The thermal dose law for bake schedules

1. Model and statement

A sheet of thickness L occupies 0 < x < L and holds a dissolved gas. The concentration c, counted in molecules per unit volume, has the uniform value c₀ at time t = 0. Transport is along x. From t = 0 onward both faces are exposed to a vacuum that removes every molecule reaching them, and no gas is created or bound inside the sheet. The temperature T(t) is the same at all depths and is an arbitrary piecewise continuous function of time. The diffusivity D(T) is positive, continuous in T, and independent of position and concentration; D(t) stands for D(T(t)). The flux J is the number of molecules leaving one face per unit area and unit time, counted positive outward.

The thermal dose F and the reduced dose u are defined by

F(t) = ∫₀ᵗ D(T(t′)) dt′,   u = π²F/L².   (1)

F has the dimension of an area, and u is a pure number. The integral covers the whole history up to the moment of observation: heating, hold, cooling and any time already spent in service.

The dose law states that the concentration profile depends on the temperature history through F alone. For u > 0 the flux that goes with this profile is

J(t) = (4c₀D(t)/L) Σ exp(−n²u),   n = 1, 3, 5, …   (2)

After a long bake, with the sheet back at its service temperature Ts, this reduces to

J ≈ (4c₀D(Ts)/L) exp(−π²F/L²).   (3)

The first derivation below solves the diffusion equation. The second counts the paths of single hopping molecules and makes no use of that equation.

2. First derivation: a change of clock in the diffusion equation

By Fick's law the current density along x is −D ∂c/∂x. Conservation of molecules equates ∂c/∂t to minus the x derivative of this current. Since D is the same at all depths, it can be taken outside the derivative:

∂c/∂t = D(t) ∂²c/∂x²,   c(0, t) = c(L, t) = 0,   c(x, 0) = c₀.   (4)

The initial value is approached in the mean-square sense, and c is continuous in time across any jump of the temperature.

Because D is positive, F(t) is continuous and strictly increasing. Each dose therefore belongs to one instant, and F can replace t as the independent variable. Write c(x, t) = C(x, F(t)). The chain rule gives ∂c/∂t = D(t) ∂C/∂F, and the factor D(t) cancels from both sides of (4):

∂C/∂F = ∂²C/∂x²,   C(0, F) = C(L, F) = 0,   C(x, 0) = c₀.   (5)

The temperature appears nowhere in this problem. To conclude that all histories give the same function C, we need its solution to be unique. Let w be the difference of two solutions. It obeys the same equation, vanishes at both faces and starts from zero. One integration by parts gives

d/dF ∫₀ᴸ w² dx = 2∫₀ᴸ w (∂²w/∂x²) dx = −2∫₀ᴸ (∂w/∂x)² dx ≤ 0.

The integral of w² starts at zero, cannot increase and cannot be negative, so w vanishes. Two schedules with equal F thus leave equal profiles, which is the dose law.

To find the profile, expand it in the functions sin(qₙx), with qₙ = nπ/L and n = 1, 2, 3, …, which form a complete orthogonal set on the interval. The coefficients are

bₙ(F) = (2/L) ∫₀ᴸ C(x, F) sin(qₙx) dx.

Multiply the differential equation in (5) by (2/L) sin(qₙx) and integrate over the thickness. Two integrations by parts move the derivatives onto the sine. The first boundary term vanishes with the sine, and the second contains the concentrations at the faces:

dbₙ/dF = −qₙ²bₙ + (2qₙ/L)[C(0, F) − (−1)ⁿC(L, F)].   (6)

Both face concentrations are zero, so each coefficient decays independently of the others. With qₙ²F = n²u,

bₙ(F) = bₙ(0) exp(−n²u).

The uniform initial loading gives

bₙ(0) = (2c₀/L) ∫₀ᴸ sin(qₙx) dx = 2c₀[1 − (−1)ⁿ]/(nπ),

which is 4c₀/(nπ) for odd n and zero for even n. The profile is therefore

C(x, F) = (4c₀/π) Σ (1/n) sin(nπx/L) exp(−n²u),   n = 1, 3, 5, …   (7)

At the face x = 0 the outward direction is that of decreasing x, so J = D(t) ∂C/∂x there. For u > 0 the differentiated series converges uniformly in x, and (7) may be differentiated term by term. Each derivative brings down a factor nπ/L, which cancels the 1/n and turns the prefactor 4c₀/π into 4c₀/L. The result is (2). The odd sines are symmetric about the midplane, so the face x = L carries the same outward flux.

Integrating (7) over the thickness gives the number of molecules left per unit area of sheet:

M = (8c₀L/π²) Σ (1/n²) exp(−n²u),   n = 1, 3, 5, …   (8)

The sum of 1/n² over odd n is π²/8, so M starts at c₀L. Since du/dt = π²D(t)/L², differentiation of (8) gives dM/dt = −2J: the loss from the interior equals the flow through the two faces.

It remains to say what makes a bake long. Put n = 2r + 1, so that n² − 1 = 4r(r + 1), and take the first term out of the sum in (2):

J = (4c₀D(t)/L) exp(−u) (1 + ε),   ε = Σ exp[−4r(r + 1)u],   r = 1, 2, 3, …   (9)

For r ≥ 1 we have 4r(r + 1) ≥ 8r, with equality at r = 1 and strict inequality beyond. The terms of ε are thus bounded by those of a geometric series, and

0 < ε < 1/[exp(8u) − 1].   (10)

Dropping ε and setting D(t) = D(Ts) gives (3). The one-term form lies below the full flux, and ε is less than a chosen tolerance δ once

u ≥ (1/8) ln(1 + 1/δ).   (11)

For δ = 0.01 this requires u ≥ 0.577, or F/L² ≥ 0.0585.

3. Second derivation: counting the paths of hopping molecules

Divide the sheet by planes at x = ja, with j = 0, 1, …, N, L = Na and N ≥ 2. A molecule sits on one of these planes. In a short time dt it hops to the next plane on the right with probability Γ(t) dt, and to the next plane on the left with the same probability. The rate Γ is set by the temperature at that instant and is the same on every plane. Hops are independent of earlier hops and of the other molecules. A molecule that arrives on plane 0 or plane N is removed. At t = 0 each inner plane holds on average c₀a molecules per unit area.

The calculation has three steps: the statistics of a walk without faces, the subtraction of the paths that touch a face, and the count of arrivals at a face.

The free walk. On an unbounded row of planes let m be the net displacement of a molecule, in units of a. Its characteristic function is the average φ(θ) = ⟨exp(iθm)⟩. In one interval dt the displacement changes by +1, −1 or 0, so that interval contributes the factor

1 + Γ dt [exp(iθ) + exp(−iθ) − 2] = 1 − 4Γ dt sin²(θ/2).

Displacements in different intervals are independent. Their factors therefore multiply, and the logarithms of the factors add. As the intervals shrink, the sum of logarithms becomes an integral:

φ(θ) = exp[−4μ sin²(θ/2)],   μ = ∫₀ᵗ Γ(t′) dt′.   (12)

Here μ is the mean number of hops in each direction. The function φ is a Fourier series whose coefficients are the probabilities of the displacements m. Those probabilities are consequently fixed by μ, however the hops were spread over time. Since φ is even, m and −m are equally probable.

The mean square displacement is ⟨m²⟩ = −φ″(0) = 2μ. In this route the diffusivity is defined by Einstein's relation, according to which the mean square distance a²⟨m²⟩ of a free walk grows at the rate 2D. Hence

D(t) = a²Γ(t),   F = a²μ.   (13)

The thermal dose is thus half the mean square distance that a molecule would have travelled along x in an unbounded medium.

Removal at the faces. Close the row of planes into a ring by identifying indices that differ by 2N. The inner planes 1, …, N − 1 form one arc of the ring, and their mirror images −1, …, −(N − 1) form the other. The two arcs meet at the sites 0 and N. Let W(m) be the probability that a free walk has a displacement equal to m modulo 2N.

To obtain W, put θₙ = nπ/N. By the formula for a geometric sum, the mean of exp[iθₙ(m′ − m)] over n = 0, 1, …, 2N − 1 is 1 when m′ − m is a multiple of 2N and 0 otherwise. Averaging this expression over the actual displacement m′ selects the probability wanted and replaces exp(iθₙm′) by φ(θₙ). The imaginary parts cancel between n and 2N − n, leaving

W(m) = (1/(2N)) Σ φ(θₙ) cos(mθₙ),   n = 0, 1, …, 2N − 1.   (14)

Now take a molecule that starts on the inner plane j and is found at time t on the inner plane k. All paths on the ring between these sites have total probability W(k − j). From this we must subtract the paths that have touched 0 or N, since on those paths the molecule has been removed.

Take such a path and reverse the direction of every hop after its first touch, leaving the times of the hops unchanged. The reflection k → −k leaves both 0 and N in place, because −N and N are the same site of the ring. The altered path is therefore unbroken, and it ends at −k. It has the same probability as the original, because the two directions have equal rates at every instant, whatever the function Γ(t).

Conversely, every path from j to −k has to pass through 0 or N to reach the other arc, and the same reversal turns it into a touching path from j to k. The correspondence is one to one. The touching paths thus have total probability W(−k − j) = W(k + j), and the probability of being on plane k without having been removed is

P(k|j) = W(k − j) − W(k + j).   (15)

The mean number of molecules per unit area on plane k follows by adding the contributions of all starting planes:

νₖ = c₀a Σ P(k|j),   j = 1, …, N − 1.

By (12), (14) and (15), the history enters νₖ through μ = F/a² and in no other way. This proves the dose law for every N.

Arrivals at a face. A molecule leaves through x = 0 by hopping to the left from plane 1, so J = Γ(t)ν₁. Since W is even, P(1|j) = W(j − 1) − W(j + 1). In the sum over j all terms cancel in pairs except two at each end:

ν₁ = c₀a [W(0) + W(1) − W(N − 1) − W(N)].   (16)

Insert (14) and use cos(Nθₙ) = (−1)ⁿ and cos((N − 1)θₙ) = (−1)ⁿ cos θₙ. The four cosines combine to

[1 − (−1)ⁿ](1 + cos θₙ).

This is zero for even n and 4cos²(θₙ/2) for odd n. The terms n and 2N − n are equal, and the term n = N vanishes because cos(π/2) = 0. We may therefore keep the odd n below N and double the sum. The numerical factor becomes 2 × 4/(2N) = 4/N. With Γ = D/a² and Na = L, the prefactor of the flux is Γc₀a × 4/N = 4c₀D/L. Finally μ = uN²/π² by (1) and (13), so that

J = (4c₀D(t)/L) Σ cos²(nπ/(2N)) exp[−u(2N/π)² sin²(nπ/(2N))],   n odd, n < N.   (17)

Let N → ∞ with L, c₀ and D(t) held fixed. For each n the squared cosine tends to 1 and the exponent tends to −n²u. To take the limit inside the sum, use sin y ≥ 2y/π for 0 ≤ y ≤ π/2. It shows that the term n is at most exp(−4n²u/π²), a bound that is independent of N and summable for u > 0. By dominated convergence, (17) tends to (2).

The sum so obtained is exp(−u) times 1 + exp(−8u) + exp(−24u) + …. The estimate (10) is a property of this series and takes nothing from the diffusion equation. At large dose and at the service temperature, the count of paths therefore gives (3) as well.

4. What each route assumes

Both routes take a sheet of fixed thickness, a temperature that is uniform in depth, a uniform initial loading, one mobile species without sources or traps, and faces that remove every arriving molecule. Neither uses a particular form of D(T), and neither restricts the rate at which the uniform temperature changes. Within these premises the dose law holds at every dose, (2) holds for u > 0, and (3) holds to the tolerance set by (11).

The first route assumes a continuous concentration and a current that responds locally and instantly to its gradient. It needs no picture of the molecular motion. Its proof of the dose law rests on two features of (4): time enters the equation through a single factor that multiplies the whole right-hand side, and the boundary values do not change with time.

Linearity plays no part in the change of clock. If the diffusivity is a product g(T)f(x, c), the equation reads

∂c/∂t = g(T(t)) ∂/∂x [f(x, c) ∂c/∂x],

and the variable ∫g dt removes the temperature as before. A dose law then holds provided that the resulting problem has a unique solution. Independence of D from x and c was needed for the uniqueness argument as given and for the decoupling of the sine coefficients, which produces the exponents n²u.

The uniform loading enters the solution through the numbers bₙ(0). For another initial profile with b₁(0) ≠ 0, the flux at large dose is (πD(t)/L)b₁(0) exp(−u). The exponent is unchanged, and the prefactor 4c₀ is replaced by πb₁(0).

The need for fixed boundary values can be read from (6). Keep the face x = 0 empty, but hold the face x = L at a concentration c₁ that may change during the schedule. For n = 1, equation (6) becomes db₁/du = −b₁ + (2/π)c₁, with the solution

b₁(u) = b₁(0) exp(−u) + (2/π) ∫₀ᵘ c₁(u′) exp[−(u − u′)] du′.   (18)

Consider two stages of equal reduced dose u₁, with c₁ a positive constant in one and zero in the other. If the loaded stage comes last, the second term of (18) is (2c₁/π)[1 − exp(−u₁)]. If it comes first, that term is smaller by the factor exp(−u₁). The total dose is the same and the profiles differ, so a changing face concentration breaks the dose law.

If c₁ is constant throughout, the change of clock still works. The difference C − c₁x/L then vanishes at both faces and decays as a sine series. The flux through x = 0 tends to the permeation flux D(t)c₁/L instead of zero. Equation (3) thus describes a species that is absent from the surroundings on both sides of the sheet.

The second route assumes neither Fick's law nor a differentiable profile, and puts four premises about molecules in their place. Hops have no memory, which lets the factors for successive intervals multiply in (12). The rate is the same on every plane, which makes those factors independent of where the molecule is. The two directions have equal rates, which gives a path and its reflection equal probability in (15). Molecules do not influence one another, which lets the mean occupation be written as a sum over starting planes. The last premise excludes the concentration-dependent diffusivity that the change of clock can accommodate.

From these premises the second route obtains the dose law for mean occupations at any spacing a. The limit of many planes is a separate premise, used to pass from (17) to (2). The two routes describe the same sheet when their diffusivities are identified through D = a²Γ.

5. Bake schedules for a model seal

Represent a fluoroelastomer seal by a sheet with both faces under vacuum, baked at Tb = 420 K for 24 h and then used at Ts = 300 K. The model has an assumed thickness L = 3 mm and an assumed initial concentration c₀ = 5 × 10²⁵ m⁻³. Its diffusivity is taken to follow the Arrhenius law

D(T) = D(Ts) exp[Θ(1/Ts − 1/T)],   Θ = E/kB,   (19)

where kB is Boltzmann's constant, with an assumed D(Ts) = 10⁻¹² m²/s and an assumed activation energy E = 0.4 eV. All the numbers that follow belong to this model and are not data for a material.

Equation (19) gives D(Tb)/D(Ts) = 83.2. With abrupt heating and cooling, the bake supplies F = 7.19 mm², or u = 7.88, which satisfies (11). By (8) the fraction of the gas that remains is 3.07 × 10⁻⁴. By (3) the flux per face just after cooling is 2.52 × 10¹³ m⁻² s⁻¹.

The profile is continuous through the cooling step, while the flux (2) carries the diffusivity of the moment. Just before cooling the flux is therefore higher by the factor 83.2. In service the dose goes on growing at the rate D(Ts), and the flux decays with the time constant L²/(π²D(Ts)) = 253 h.

Doses add, so a ramp is included by adding its integral to that of the hold. For a linear ramp between Ts and Tb lasting a time τ, the element of time is τ dT/(Tb − Ts). The substitution T′ = T/y shows that

∫₀ᵀ exp(−Θ/T′) dT′ = T E₂(Θ/T),

where the exponential integral E₂(z) is the integral of y⁻² exp(−zy) over y from 1 to ∞. The dose of the ramp, in either direction, is then

F(ramp) = D(Ts) exp(Θ/Ts) τ [Tb E₂(Θ/Tb) − Ts E₂(Θ/Ts)]/(Tb − Ts).   (20)

A ramp of τ = 4 h supplies the same dose as 1.08 h at the bake temperature. The table compares four schedules. Each flux is evaluated from (2), at Ts and at the end of the schedule.

Schedule | F (mm²) | u | J (m⁻² s⁻¹)
24 h at 300 K | 0.0864 | 0.0947 | 9.60 × 10¹⁶
24 h at 400 K | 4.13 | 4.53 | 7.16 × 10¹⁴
24 h at 420 K | 7.19 | 7.88 | 2.52 × 10¹³
24 h at 420 K and two ramps of 4 h | 7.83 | 8.59 | 1.24 × 10¹³

The first schedule falls short of (11) for δ = 0.01, and the other three satisfy it. Lowering the hold from 420 K to 400 K multiplies the dose by 0.575. Because the dose stands in the exponent of (3), the service flux rises by a factor of 28.4. By the dose law, the profile left by the 24 h bake at 420 K is reproduced by 41.7 h at 400 K, or by 2000 h at 300 K.

To reach a prescribed service flux J*, solve (3) for the dose:

F* = (L²/π²) ln[4c₀D(Ts)/(LJ*)].   (21)

This applies when π²F*/L² satisfies (11). For J* = 10¹³ m⁻² s⁻¹ the model requires F* = 8.03 mm², which meets that condition and is supplied by 26.8 h at 420 K. Each further reduction of the flux by a factor of ten takes an added dose of (L²/π²) ln 10, or another 7.01 h at that temperature.

The service flux J at Ts = 300 K is plotted against the dose F on logarithmic axes, for L = 3 mm and the same c₀ and D(Ts) as above; by the dose law every schedule, including the four in the table, falls on the single curve (2). The one-term form (3) lies well below this curve at small dose, but agrees with it to the tolerance δ = 0.01 beyond the threshold (11), at F = 0.526 mm². There the flux falls exponentially with the dose, reaching J* at F* = 8.03 mm².

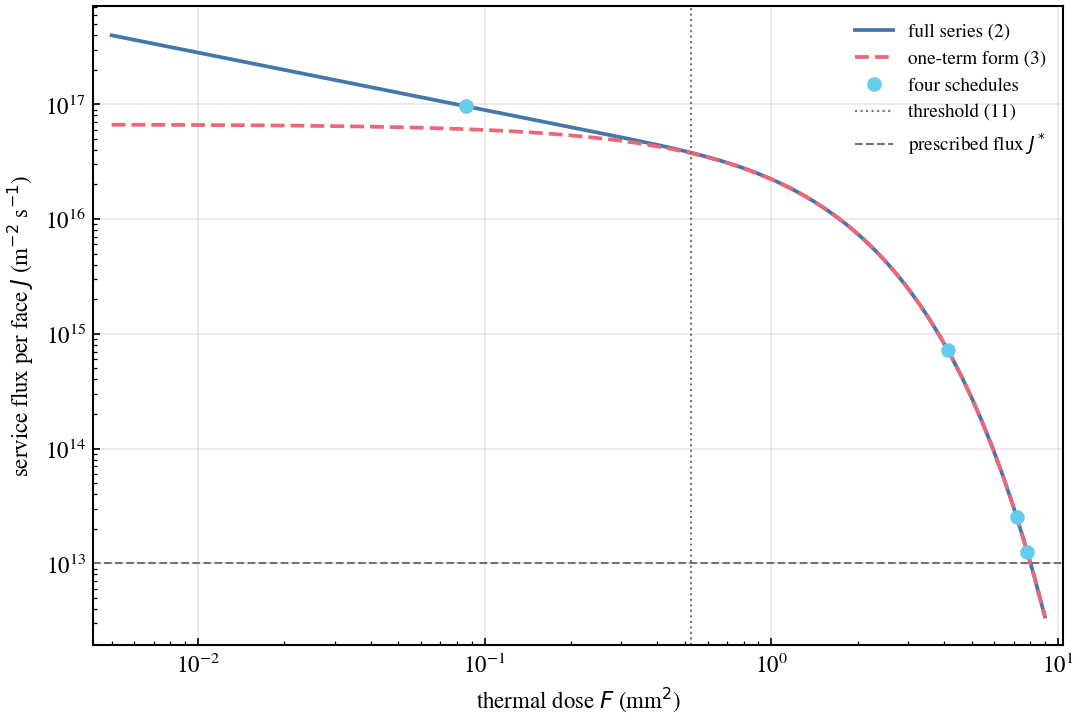

